\section*{Appendix: Ewald energy of an electrolyte film between charged walls}

\paragraph{Problem.}
A model electrolyte film lies between two planes with uniform charge densities $+\sigma$ at $z=0$ and $-\sigma$ at $z=H$, where $\sigma=0.02$~C/m$^2$ and $H=2$~nm. A square cell of side $L=2$~nm and area $A=L^2$ repeats in $x$ and $y$. A relative permittivity $\varepsilon=80$ is assumed throughout space, so there are no dielectric images. Each cell holds two point ions, $-e$ at $(0,0,0.5)$~nm and $+e$ at $(0.4,0.2,1.5)$~nm. Derive the Ewald sum and find the electrostatic energy per cell, omitting the constant wall--wall energy. Use splitting parameters $\alpha$ with $\alpha L=2$ and $3$.

\paragraph{Solution.}
In SI units, with $C=1/(4\pi\varepsilon_0\varepsilon)$, the ion--ion energy per cell is
\begin{equation}
U_{\rm ion}=\frac C2\sum_{\mathbf n}{\sum_{i,j}}'\frac{q_iq_j}{|\mathbf r_{ij}+\mathbf n|}.
\end{equation}
Here $\mathbf r_{ij}=\mathbf r_i-\mathbf r_j=(\boldsymbol\rho_{ij},z_{ij})$, $\mathbf n=L(n_x,n_y)$ is an in-plane lattice vector, and the prime omits $i=j$ at $\mathbf n=0$. Since $\sum_iq_i=0$, the inner sum decays at least as $|\mathbf n|^{-3}$, so the outer sum converges absolutely. Split
\begin{equation}
\frac1r=\frac{\operatorname{erfc}(\alpha r)}{r}+\frac{2}{\sqrt\pi}\int_0^\alpha e^{-t^2r^2}\,dt .
\end{equation}
The first term gives a real-space sum $U_r$. The second equals $2\alpha/\sqrt\pi$ at $r=0$; we include its omitted terms and compensate with $U_s$:
\begin{equation}
U_r=\frac C2\sum_{\mathbf n}{\sum_{i,j}}'q_iq_j\frac{\operatorname{erfc}(\alpha|\mathbf r_{ij}+\mathbf n|)}{|\mathbf r_{ij}+\mathbf n|},
\qquad
U_s=-\frac{C\alpha}{\sqrt\pi}\sum_iq_i^2 .
\end{equation}
Poisson summation over $\mathbf k=2\pi(m_x,m_y)/L$, with integer $m_x,m_y$, gives
\begin{equation}
\sum_{\mathbf n}e^{-t^2|\boldsymbol\rho+\mathbf n|^2}=\frac{\pi}{At^2}\sum_{\mathbf k}e^{-k^2/4t^2}\cos(\mathbf k\cdot\boldsymbol\rho),
\end{equation}
so the smooth part of the energy is
\begin{equation}
\frac{C\sqrt\pi}{A}\sum_{\mathbf k}\int_0^\alpha\frac{dt}{t^2}\sum_{i,j}q_iq_j\cos(\mathbf k\cdot\boldsymbol\rho_{ij})\,e^{-k^2/4t^2-t^2z_{ij}^2}.
\end{equation}

For $k\neq0$ define
\begin{equation}
F_k(z)=e^{kz}\operatorname{erfc}\Bigl(\frac{k}{2\alpha}+\alpha z\Bigr)+e^{-kz}\operatorname{erfc}\Bigl(\frac{k}{2\alpha}-\alpha z\Bigr).
\end{equation}
It vanishes as $\alpha\to0$, and $\partial_\alpha F_k=2k\,e^{-k^2/4\alpha^2-\alpha^2z^2}/(\sqrt\pi\,\alpha^2)$. The $t$ integral is therefore $\sqrt\pi F_k/2k$, and these modes contribute
\begin{equation}
U_k=\frac{\pi C}{2A}\sum_{i,j}q_iq_j\sum_{\mathbf k\neq0}\frac{\cos(\mathbf k\cdot\boldsymbol\rho_{ij})}{k}F_k(z_{ij}).
\end{equation}

For $k=0$, neutrality allows subtracting $1$ from the exponential. Integration by parts gives
\begin{equation}
\int_0^\alpha\frac{e^{-t^2z^2}-1}{t^2}\,dt=\frac1\alpha-\sqrt\pi\,G(z),
\qquad
G(z)=z\operatorname{erf}(\alpha z)+\frac{e^{-\alpha^2z^2}}{\alpha\sqrt\pi}.
\end{equation}
The constant $1/\alpha$ also cancels by neutrality, leaving
\begin{equation}
U_0=-\frac{\pi C}{A}\sum_{i,j}q_iq_j\,G(z_{ij}),
\qquad
U_{\rm ion}=U_r+U_s+U_k+U_0 .
\end{equation}

For the given pair, the normal separation is $d=1$~nm and the energy scale is $Ce^2/L=9.00$~meV. Summing all lattice indices from $-4$ to $4$ yields:
\begin{center}
\begin{tabular}{lrr}
\hline
 & $\alpha L=2$ & $\alpha L=3$\\
\hline
$U_r$ (meV) & $-1.926$ & $-0.331$\\
$U_s$ (meV) & $-20.310$ & $-30.465$\\
$U_k$ (meV) & $0.739$ & $5.240$\\
$U_0$ (meV) & $13.743$ & $17.802$\\
\hline
$U_{\rm ion}$ (meV) & $-7.755$ & $-7.755$\\
\hline
\end{tabular}
\end{center}
The parts depend on $\alpha$, while the totals agree. As $\alpha\to\infty$, $G\to|z|$ and $U_0\to e^2d/(2\varepsilon_0\varepsilon A)=28.3$~meV, the energy of two uniform sheets with charge densities $\pm e/A$.

The ion--ion energy per cell and its four parts are plotted against $\alpha L$ for the given ion positions, with $L=2$~nm and $\varepsilon=80$. As $\alpha$ grows, $U_r$ dies away and $U_s$ falls linearly, while $U_k$ rises and $U_0$ climbs toward the uniform-sheet value. These changes cancel, so $U_{\rm ion}$ stays at $-7.755$~meV over the whole range.

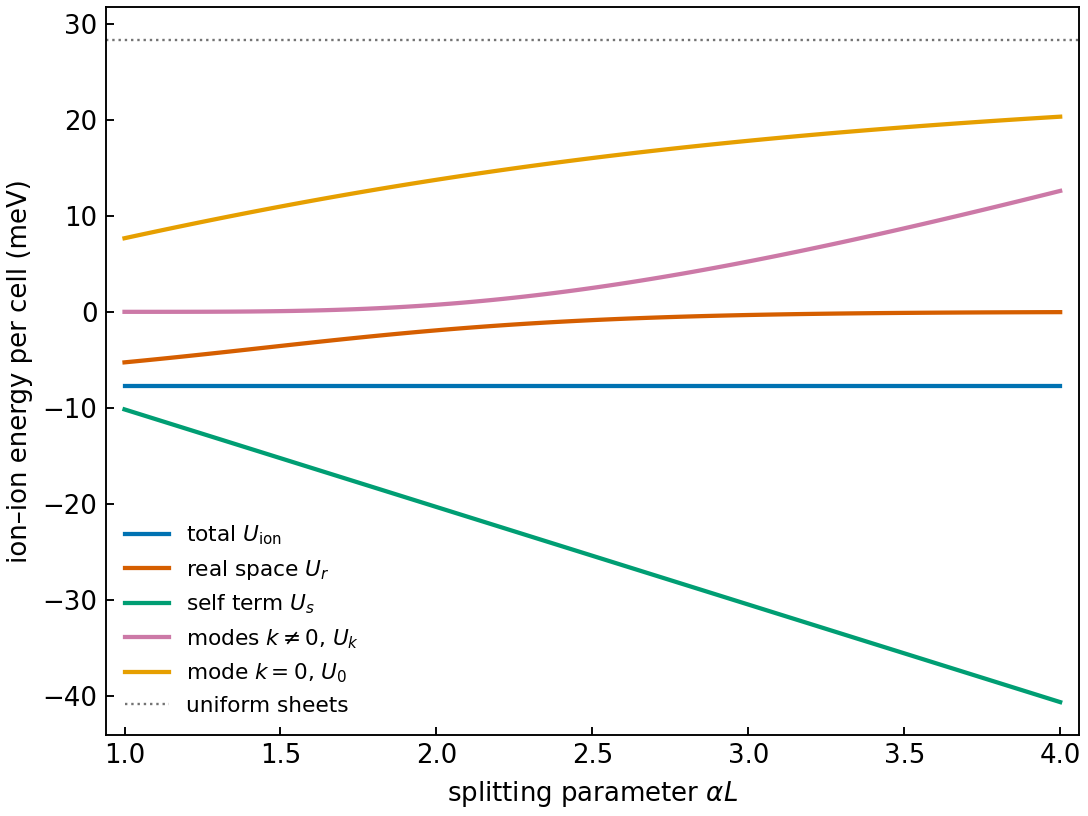

Between them the walls produce a uniform field $E_z=\sigma/(\varepsilon_0\varepsilon)=28.2$~mV/nm, which adds
\begin{equation}
U_w=-E_z\sum_iq_iz_i=-eE_zd=-28.24\ \mathrm{meV}.
\end{equation}
The energy per cell is
\begin{equation}
U=U_{\rm ion}+U_w=-35.99\ \mathrm{meV}.
\end{equation}